# Optimal protocol for a moved harmonic trap (Schmiedl–Seifert)

## Statement

An overdamped particle with friction coefficient $\gamma$ sits in a harmonic trap of fixed stiffness $k$ and centre $\lambda(t)$, in a medium at temperature $T$. It starts in equilibrium with the centre at $0$. The centre has to be at $L>0$ when the time $t_f>0$ has elapsed. Let
$$\tau=\frac{\gamma}{k},\qquad \theta=\frac{t_f}{\tau},\qquad a=\frac{L\tau}{t_f+2\tau}=\frac{L}{2+\theta}.$$

**Optimal protocol.** The mean work is least for
$$\lambda^*(t)=\frac{L\,(t+\tau)}{t_f+2\tau},\qquad 0<t<t_f,$$
with a jump from $0$ to $a$ at $t=0$ and a jump from $L-a$ to $L$ at $t=t_f$. The two jumps have the same height $a$.

**Least mean work.**
$$W^*=\frac{kL^2}{2+t_f/\tau}=k\,a\,L.$$

**Uniqueness.** Every other protocol of the class defined below has a larger mean work.

**Fluctuations.** Under the optimal protocol the work is Gaussian with mean $W^*$ and variance $2k_BT\,W^*$.

## Premises and conventions

1. **Dynamics.** The potential is $V(x,\lambda)=\tfrac{k}{2}(x-\lambda)^2$, and the position $x$ obeys the overdamped Langevin equation
$$\gamma\dot x=-k(x-\lambda)+\sqrt{2\gamma k_BT}\,\xi(t),$$
where $\xi$ is Gaussian white noise with $\langle\xi(t)\rangle=0$ and $\langle\xi(t)\xi(t')\rangle=\delta(t-t')$.

2. **Initial state.** At $t=0$ the position has the equilibrium distribution for $\lambda=0$: a Gaussian with mean $0$ and variance $k_BT/k$.

3. **Protocols.** The interval $[0,t_f]$ splits into finitely many pieces. On each piece $\lambda$ is continuously differentiable up to the ends of the piece, where it takes its one-sided limits. Jumps are allowed between pieces and at $t=0$ and $t=t_f$. The outer values are $\lambda(0^-)=0$ and $\lambda(t_f^+)=L$. Protocols that differ only in their values at isolated points count as the same.

4. **Work.** Work $w$ is counted positive when it is done on the particle. It is the change of $V$ caused by the change of $\lambda$. On a smooth piece its rate is
$$\dot\lambda\,\frac{\partial V}{\partial\lambda}=k\dot\lambda(\lambda-x).$$
At a jump from $\lambda^-$ to $\lambda^+$ the position is continuous, so the work is $V(x,\lambda^+)-V(x,\lambda^-)$.

The mean work is written $W=\langle w\rangle$, and the mean position $u(t)=\langle x(t)\rangle$.

## Proof

### Step 1: the mean position determines the protocol

The average of the Langevin equation is
$$\tau\dot u=\lambda-u,\qquad u(0)=0. \tag{1}$$
Since $\lambda$ is bounded, $u$ is continuous even where $\lambda$ jumps. Its derivative $\dot u$ is continuous on each piece. Read the other way, equation (1) gives the protocol that belongs to a chosen mean path:
$$\lambda=u+\tau\dot u. \tag{2}$$
The minimum can therefore be sought over mean paths $u$.

### Step 2: the mean work as a functional of the mean path

Define $e(t)=\tfrac{k}{2}(\lambda-u)^2$. On a smooth piece
$$\dot e=k(\lambda-u)\dot\lambda-k(\lambda-u)\dot u .$$
By equation (1), $k(\lambda-u)=\gamma\dot u$. The mean power is therefore
$$k\dot\lambda(\lambda-u)=\dot e+\gamma\dot u^2. \tag{3}$$

At a jump, the work is
$$V(x,\lambda^+)-V(x,\lambda^-)=\frac{k}{2}(\lambda^+-\lambda^-)(\lambda^++\lambda^--2x).$$
This is linear in $x$, so its mean follows on replacing $x$ by $u$:
$$\frac{k}{2}(\lambda^+-u)^2-\frac{k}{2}(\lambda^--u)^2=e^+-e^-. \tag{4}$$

Now integrate (3) over all pieces and add (4) for all jumps. The changes of $e$ form a telescoping sum from $e(0^-)=0$ to $e(t_f^+)=\tfrac{k}{2}(L-u_f)^2$, where $u_f=u(t_f)$. Hence
$$W=\gamma\int_0^{t_f}\dot u^2\,dt+\frac{k}{2}(L-u_f)^2. \tag{5}$$
The first term is the cost of dragging the mean position through the medium. The second is the energy of the mean displacement left in the trap at the end.

### Step 3: the best path to a given end point

Fix $u_f$. Since $\int_0^{t_f}\dot u\,dt=u_f$, expanding the square gives
$$\int_0^{t_f}\left(\dot u-\frac{u_f}{t_f}\right)^2dt=\int_0^{t_f}\dot u^2\,dt-\frac{u_f^2}{t_f}.$$
The left side is not negative, so
$$\int_0^{t_f}\dot u^2\,dt\ \ge\ \frac{u_f^2}{t_f}. \tag{6}$$
Equality requires the integral of the square to vanish. As $\dot u$ is continuous on each piece, this means $\dot u=u_f/t_f$ on every piece: the mean position moves at constant velocity.

### Step 4: the best end point

Insert (6) into (5) and use $\gamma/t_f=k/\theta$:
$$W\ \ge\ k\left[\frac{u_f^2}{\theta}+\frac{(L-u_f)^2}{2}\right].$$
Completing the square in $u_f$ turns this into
$$W\ \ge\ \frac{k(2+\theta)}{2\theta}\left(u_f-\frac{\theta L}{2+\theta}\right)^2+\frac{kL^2}{2+\theta}. \tag{7}$$
To check the rearrangement, compare powers of $u_f$ inside the common factor $k$. The quadratic coefficient is $\tfrac{1}{\theta}+\tfrac12=\tfrac{2+\theta}{2\theta}$ and the linear one is $-L$ on both sides. The constant on the right is
$$\frac{\theta L^2}{2(2+\theta)}+\frac{L^2}{2+\theta}=\frac{L^2}{2},$$
as on the left.

The squared term in (7) is not negative, so $W\ge kL^2/(2+\theta)=W^*$. The bound is reached if and only if
$$u_f=\frac{\theta L}{2+\theta}=\frac{L\,t_f}{t_f+2\tau}\qquad\text{and}\qquad \dot u=\frac{u_f}{t_f}=\frac{L}{t_f+2\tau}.$$

### Step 5: the protocol

The optimal mean path is $u^*(t)=Lt/(t_f+2\tau)$. Equation (2) gives
$$\lambda^*(t)=u^*+\tau\dot u^*=\frac{L(t+\tau)}{t_f+2\tau}.$$
Its limits at the ends of the interval are
$$\lambda^*(0^+)=\frac{L\tau}{t_f+2\tau}=a,\qquad \lambda^*(t_f^-)=\frac{L(t_f+\tau)}{t_f+2\tau}=L-a.$$
With the outer values $0$ and $L$, both jumps have height $a$. The equality conditions fix $\dot u$ on every piece, and (2) then fixes $\lambda$ there, so no other protocol of the class reaches $W^*$. $\blacksquare$

## Where the work is done

Equation (1) shows that the centre leads the mean position by the constant distance $\lambda^*-u^*=\tau\dot u^*=a$ during the motion. The centre moves at the velocity $a/\tau$. The three stages then contribute as follows.

- **First jump.** The mean displacement grows from $0$ to $a$, which costs $W_1=\tfrac12ka^2$.
- **Steady motion.** The mean power is $k\,(a/\tau)\,a$ for the time $t_f$, which costs $W_2=\theta ka^2$.
- **Last jump.** The mean displacement grows from $a$ to $2a$, which costs $W_3=\tfrac{k}{2}(4a^2-a^2)=\tfrac32ka^2$.

The sum is $ka^2(2+\theta)=kaL=W^*$, which confirms the minimum directly from the definition of work. The last jump costs three times as much as the first, although their heights are equal.

The centre and the mean position run as parallel lines, a distance $a$ apart, in this plot of the optimal protocol for $t_f=\tau$. The two separate points mark the centre just before the first jump and just after the last one. At the start the centre jumps away from the mean position, whereas at the end it is already ahead by $a$ and the jump doubles this lead.

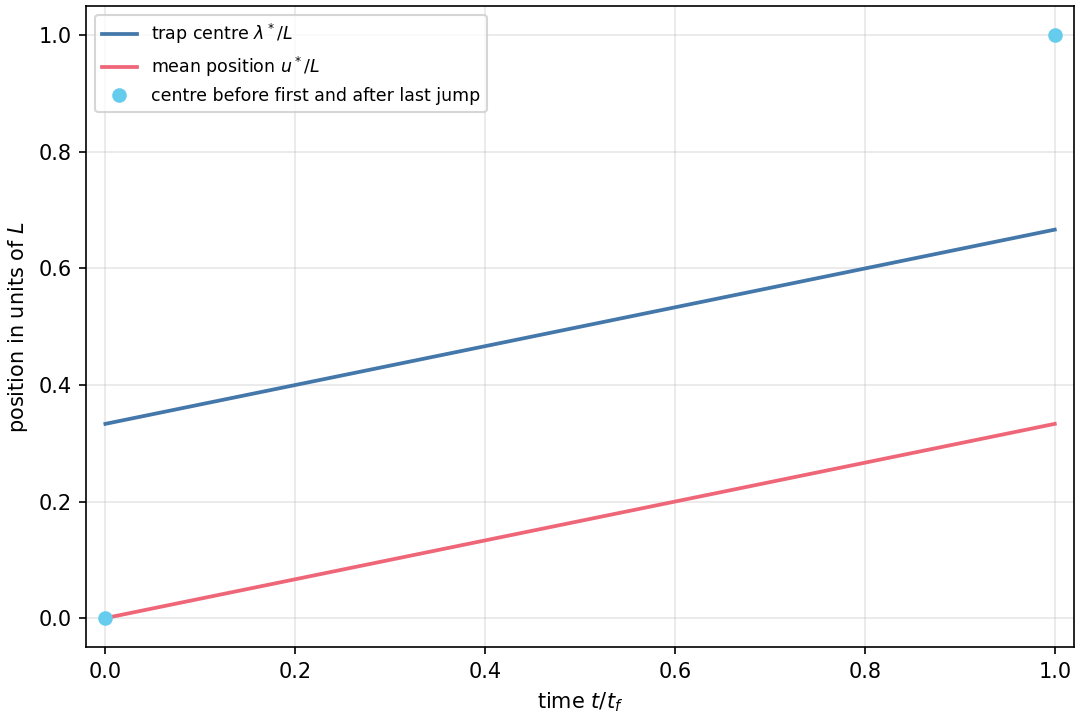

## Limits and comparison with a steady ramp

For $t_f\to0$ the jump height tends to $L/2$ and $W^*\to\tfrac12kL^2$, which is the mean work of a single sudden jump by $L$. For $t_f\to\infty$ the product $t_fW^*$ tends to $\gamma L^2$, so the least mean work falls to zero as $1/t_f$.

A ramp without jumps, $\lambda=Lt/t_f$, serves as a comparison. Its lead $\delta=\lambda-u$ obeys $\dot\delta=L/t_f-\delta/\tau$ with $\delta(0)=0$, so
$$\delta(t)=\frac{L\tau}{t_f}\left(1-e^{-t/\tau}\right).$$
The mean work of the ramp is
$$W_{\rm ramp}=\frac{kL}{t_f}\int_0^{t_f}\delta\,dt=\frac{kL^2}{\theta}\left[1-\frac{1-e^{-\theta}}{\theta}\right]. \tag{8}$$
By uniqueness $W_{\rm ramp}>W^*$ for every finite $t_f>0$. At $t_f=\tau$ the two values are $W_{\rm ramp}=kL^2/e$ and $W^*=kL^2/3$.

## Fluctuations of the work

Let $y=x-u$. Subtracting the averaged equation from the Langevin equation leaves
$$\gamma\dot y=-ky+\sqrt{2\gamma k_BT}\,\xi,$$
in which $\lambda$ no longer appears. The variance obeys
$$\frac{d\langle y^2\rangle}{dt}=-\frac{2}{\tau}\langle y^2\rangle+\frac{2k_BT}{\gamma},$$
and its initial value $k_BT/k$ makes the right side zero. The variance therefore keeps this value. For $t>t'$, $y(t)$ is $e^{-(t-t')/\tau}y(t')$ plus a term from the noise after $t'$, which is independent of $y(t')$. Hence
$$\langle y(t)y(t')\rangle=\frac{k_BT}{k}\,e^{-|t-t'|/\tau}.$$

The work is linear in $x$ on smooth pieces and at jumps. Under the optimal protocol its deviation from the mean is
$$w-W^*=-k\left[a\,y(0)+a\,y(t_f)+\frac{a}{\tau}\int_0^{t_f}y(t)\,dt\right].$$
As a linear functional of a Gaussian process, $w$ is Gaussian. For its variance, first correlate the bracket with $y(t)$ at a fixed time $t$ in $[0,t_f]$. Apart from the factor $k_BT/k$ this gives
$$a\,e^{-t/\tau}+a\,e^{-(t_f-t)/\tau}+\frac{a}{\tau}\int_0^{t_f}e^{-|t-t'|/\tau}dt'=2a, \tag{9}$$
because the integral equals $\tau\left(2-e^{-t/\tau}-e^{-(t_f-t)/\tau}\right)$. The result does not depend on $t$. The weights in the bracket add up to $a+a+a\theta=L$, so
$$\sigma^2=k^2\,\frac{k_BT}{k}\,2a\,L=2k_BT\,kaL=2k_BT\,W^*.$$
The probability that a single run yields negative work is the weight of this Gaussian below zero:
$$P(w<0)=\frac12\,\mathrm{erfc}\!\left(\frac12\sqrt{\frac{W^*}{k_BT}}\right). \tag{10}$$

## Numerical illustration: a bead in a feedback trap with $t_f=\tau$

The system is a model of a polystyrene bead in a feedback trap. The trap reads the bead's position and applies the force $-k(x-\lambda)$. The model takes the reading as free of error and the response as continuous and without delay, so that premise 1 holds. The centre $\lambda$ is a parameter of the force rule and can be made to jump.

The bead has an assumed friction coefficient of 10⁻⁸ kg/s, and the trap has an assumed stiffness of 10⁻⁶ N/m. The temperature is 300 K and the centre is to be moved by 300 nm. The results below belong to this model.

The relaxation time, and with it the duration, is $\tau=t_f=$ 10 ms. With $\theta=1$ the jump height is $a=L/3$, or 100 nm. The protocol runs as follows:

1. At $t=0$ the centre jumps from 0 to 100 nm.
2. For 10 ms it moves at 10 nm/ms and reaches 200 nm.
3. At $t=t_f$ it jumps to 300 nm. The mean position of the bead is then 100 nm.

The mean work divides among the stages in the ratio $1:2:3$:

| Contribution | Formula at $\theta=1$ | Mean work in J | Mean work in units of $k_BT$ |
|---|---|---|---|
| First jump | $kL^2/18$ | 5.00 × 10⁻²¹ | 1.21 |
| Steady motion | $kL^2/9$ | 1.00 × 10⁻²⁰ | 2.41 |
| Last jump | $kL^2/6$ | 1.50 × 10⁻²⁰ | 3.62 |
| Total $W^*$ | $kL^2/3$ | 3.00 × 10⁻²⁰ | 7.24 |
| Ramp without jumps | $kL^2/e$ | 3.31 × 10⁻²⁰ | 7.99 |

The ramp of the same duration needs 10.4 % more mean work than the optimal protocol. Under the optimal protocol the standard deviation of the work is $\sigma=\sqrt{2k_BT\,W^*}$, or 3.81 $k_BT$, and equation (10) gives a probability of 0.0285 for negative work in a single run.